Shot-noise limit of repeated threshold-count measurements

A DRAM cell disturbed by activations of a neighbouring row fails once it has collected enough electrons. If electron arrival is independent and Poissonian, the number of activations to failure varies between repeats even when the cell and the injection conditions stay the same. This page derives the size of that variation, and then what follows from a larger one.

Result

Let λ be the mean number of collected electrons per activation and n_c the number needed for failure. The threshold count N_th then has

  mean ≈ n_c/λ,  standard deviation ≈ √n_c/λ,  relative spread ≈ 1/√n_c.

The condition for the relative spread is λ ≪ √n_c. It does not require λ to be below one. Bounds on the rounding error are derived in step 4.

1. Premises and conventions

P1. Every repeat starts from the same stored state of the victim cell, and the same whole number n_c ≥ 1 of electrons causes failure.

P2. Activation k delivers K_k electrons to the storage node. The K_k are independent and Poisson distributed with the same mean λ > 0, within a repeat and across repeats:

  P(K_k = j) = exp(−λ) λ^j / j!,  j = 0, 1, 2, …

P3. Collected electrons stay on the node, and no other process changes its charge during a repeat.

P4. N_th is the number of activations up to and including the one at which the collected total first reaches n_c. It is registered to a resolution of one activation, without altering the stored charge.

"Spread" means the standard deviation over repeats on one cell, and "relative spread" is that standard deviation divided by the mean. E denotes an expectation, Var a variance and σ a standard deviation. The symbol ⌈x⌉ is the smallest whole number not below x.

2. From electron numbers to a waiting time

After N activations the collected total is S_N = K_1 + … + K_N. The sum of two independent Poisson numbers with means a and b is again Poisson, because the binomial theorem gives

  Σ_{j=0}^{s} [exp(−a) a^j / j!] [exp(−b) b^(s−j) / (s−j)!] = exp(−a−b) (a+b)^s / s!.

Repeating this step shows that S_N is Poisson with mean λN.

To find when the total reaches n_c, introduce a Poisson process of unit rate on an auxiliary axis t. This axis is dimensionless and is not clock time. Cut it into consecutive intervals of length λ. The numbers of arrivals in these intervals are independent and Poisson with mean λ, as P2 demands. The intervals can therefore represent the activations without changing the probability of any sequence K_1, K_2, ….

Let G be the position of arrival number n_c. The total has reached n_c after N activations if and only if this arrival lies within the first N intervals:

  S_N ≥ n_c  ⇔  G ≤ λN.  (1)

N_th is the smallest N that satisfies (1), so

  N_th = ⌈G/λ⌉.  (2)

Relation (1) also gives the probability that a fresh run of N activations ends in failure:

  P(N_th ≤ N) = 1 − exp(−λN) Σ_{j=0}^{n_c−1} (λN)^j / j!.  (3)

The fraction of failures in runs of fixed length, plotted against N, thus estimates the cumulative distribution of N_th.

3. Mean and variance of the waiting time

In a unit-rate Poisson process the gaps between successive arrivals, including the gap before the first one, are independent. Each has probability density exp(−t) for t ≥ 0. For one gap T,

  E(T) = ∫₀^∞ t exp(−t) dt = 1,
  E(T²) = ∫₀^∞ t² exp(−t) dt = 2,
  Var(T) = 2 − 1² = 1.

G is the sum of n_c such gaps. Means add, and variances add because the gaps are independent:

  E(G) = n_c,  Var(G) = n_c.

Define the unrounded threshold X = G/λ. Dividing by the constant λ divides the mean by λ and the variance by λ²:

  E(X) = n_c/λ,  σ_X = √n_c/λ,  σ_X/E(X) = 1/√n_c.  (4)

The mean injection λ cancels in the last ratio. Weaker injection lengthens the mean count and its standard deviation by the same factor. The relative spread of X is set by the number of electrons that must be collected, not by the number of activations.

4. The effect of counting whole activations

Equation (2) rounds X up to a whole number. Write N_th = X + U, with 0 ≤ U < 1. Taking the mean gives

  n_c/λ ≤ E(N_th) < n_c/λ + 1.  (5)

For the standard deviation, first bound that of U. The variance of U is the smallest value of E[(U−c)²] over all constants c. Choosing c = 1/2 and using |U−1/2| ≤ 1/2 gives Var(U) ≤ 1/4, hence σ_U ≤ 1/2.

U depends on X, so their variances cannot simply be added. The full expression is

  Var(N_th) = σ_X² + σ_U² + 2 Cov(X,U),

and the Cauchy–Schwarz inequality gives |Cov(X,U)| ≤ σ_X σ_U. Therefore

  (σ_X − σ_U)² ≤ Var(N_th) ≤ (σ_X + σ_U)².

Taking square roots and inserting σ_U ≤ 1/2,

  √n_c/λ − 1/2 ≤ σ_N ≤ √n_c/λ + 1/2,  (6)

where σ_N is the standard deviation of N_th.

Let r = σ_N/E(N_th), and let ε = λ/(2√n_c). The upper bound on r combines the largest σ_N with the smallest mean. For ε < 1, the lower bound combines the smallest σ_N with the largest mean:

  (1/√n_c) (1 − ε)/(1 + λ/n_c) ≤ r ≤ (1/√n_c) (1 + ε).  (7)

When λ/√n_c tends to zero, ε tends to zero. So does λ/n_c, since n_c ≥ √n_c for n_c ≥ 1. Both bounds in (7) then approach 1/√n_c:

  r → 1/√n_c  as  λ/√n_c → 0.  (8)

This is the shot-noise limit. The condition compares λ with √n_c because the rounding error, at most one activation, has to be small against the spread √n_c/λ.

5. What averaging does

Take M ≥ 2 independent repeats with results N_1, …, N_M and average N̄. The variance of N̄ is σ_N²/M, so its standard error is σ_N/√M. Averaging narrows the uncertainty of the mean threshold, while the spread of the individual results remains σ_N.

The sample variance

  s² = Σ_{m=1}^{M} (N_m − N̄)² / (M − 1)

has expectation σ_N². Since s² cannot be negative, Markov's inequality gives, for any chosen value s_0 > 0,

  P(s ≥ s_0) ≤ σ_N²/s_0².  (9)

A sample spread far above σ_N is therefore improbable under P1–P4. Inequality (9) needs no assumption about the shape of the distribution, and its right-hand side does not depend on M.

6. What a larger spread implies

If the underlying relative spread exceeds the upper bound in (7), at least one premise is false. The spread alone does not say which one. Three different changes to the model show this. Each is worked out for the unrounded threshold X, and rounding again shifts the standard deviation by at most half an activation.

a) Injection that changes between repeats

Let the mean per activation be a random value Λ > 0, constant during a repeat and independent of G. A trap whose state changes between repeats and alters the injection is one model of this kind. Now X = G/Λ. Independence lets the moments factor:

  E(X) = E(G) E(1/Λ),  E(X²) = E(G²) E(1/Λ²).

Let v be the relative spread of 1/Λ. For any variable with a nonzero mean, the second moment divided by the squared mean equals one plus the squared relative spread. Hence

  1 + r_X² = (1 + 1/n_c)(1 + v²),
  r_X² = 1/n_c + v² + v²/n_c.  (10)

b) A failure charge that changes between repeats

Let n_c vary between repeats, with mean n̄ and relative spread w, while λ stays fixed. A varying initial charge or a varying sensing threshold can be represented in this way. For a given n_c, X has mean n_c/λ and variance n_c/λ². The law of total variance adds the mean of the conditional variance to the variance of the conditional mean:

  Var(X) = n̄/λ² + w² n̄²/λ²,
  r_X² = 1/n̄ + w².  (11)

c) Electrons that arrive in bursts

Let electrons arrive in groups of b, where b divides n_c. Let the number of groups per activation be Poisson with mean λ/b, so that the mean number of electrons per activation is still λ. Failure now needs n_c/b groups. Steps 2 and 3 apply to groups in place of electrons, with n_c replaced by n_c/b and λ by λ/b:

  E(X) = (n_c/b)/(λ/b) = n_c/λ,
  r_X = 1/√(n_c/b) = √(b/n_c).  (12)

The mean threshold is unchanged, but the relative spread grows by the factor √b. This is correlated injection: the electrons of one group do not arrive independently.

Changing traps and correlated injection can thus both produce excess spread, but so can a changing failure charge. To separate these cases, a measurement has to supply information beyond the mean and the spread.

7. Numerical illustration

Take a model cell with n_c = 20000 electrons and λ = 0.5 electrons per activation.

From (4), the unrounded threshold has

  mean: n_c/λ = 40000 activations
  standard deviation: √n_c/λ = 282.8 activations
  relative spread: 1/√n_c = 0.707 %

By (5), the mean of the whole-number count lies between 40000 and 40001. By (7), its relative spread lies between 0.7058 % and 0.7084 %. Rounding to whole activations therefore changes the relative spread by less than one hundredth of its value.

Now suppose that M = 25 repeats give a sample standard deviation of 2000 activations, a made-up reading. With the largest σ_N allowed by (6), inequality (9) bounds the probability of a sample spread at least this large by 2.01 % under P1–P4. The reading is thus strong evidence against the full set of premises.

If the underlying standard deviation equals this reading and the mean remains n_c/λ, the relative spread is 5.00 %. Each of the three models can reproduce it:

  a) 1/Λ varies between repeats with relative spread v = 4.95 %. A two-state trap does this if Λ takes the values λ/(1+v) = 0.476 and λ/(1−v) = 0.526 with equal probability.
  b) The failure charge varies between repeats with relative spread w = 4.95 % about n̄ = n_c.
  c) Electrons arrive in independent groups of b = 50, so that failure needs 400 groups.

The same mean and spread therefore fit a changing trap, a changing failure charge and correlated injection, whereas independent single-electron arrival with fixed λ and n_c gives a relative spread of 0.707 %.

The curves for bursts and for changing injection cross at the model cell, but at larger n_c the burst curve keeps falling parallel to the shot-noise line, while the curve for changing injection levels off near v. Plotted is the relative spread of the unrounded threshold X against n_c from (4), (10) and (12), with b = 50 and v = 4.95 % held fixed. A changing failure charge with fixed w would, by (11), give almost the same curve as changing injection, with n̄ in place of n_c.

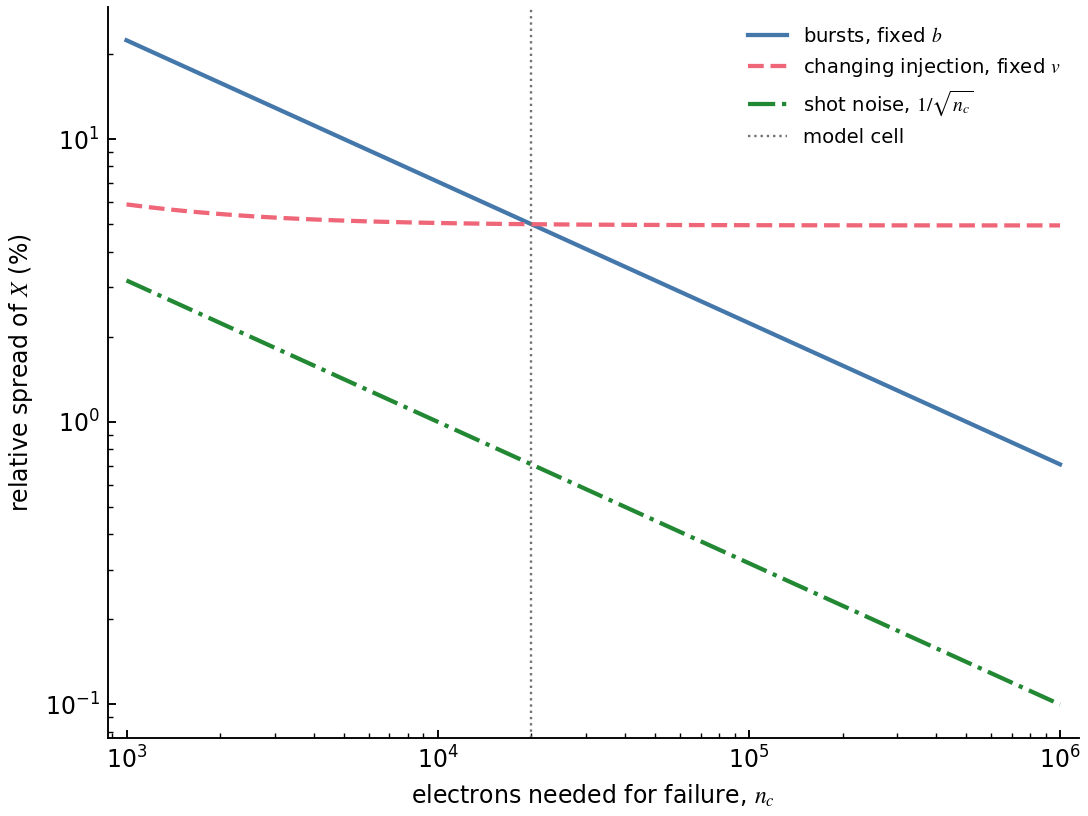

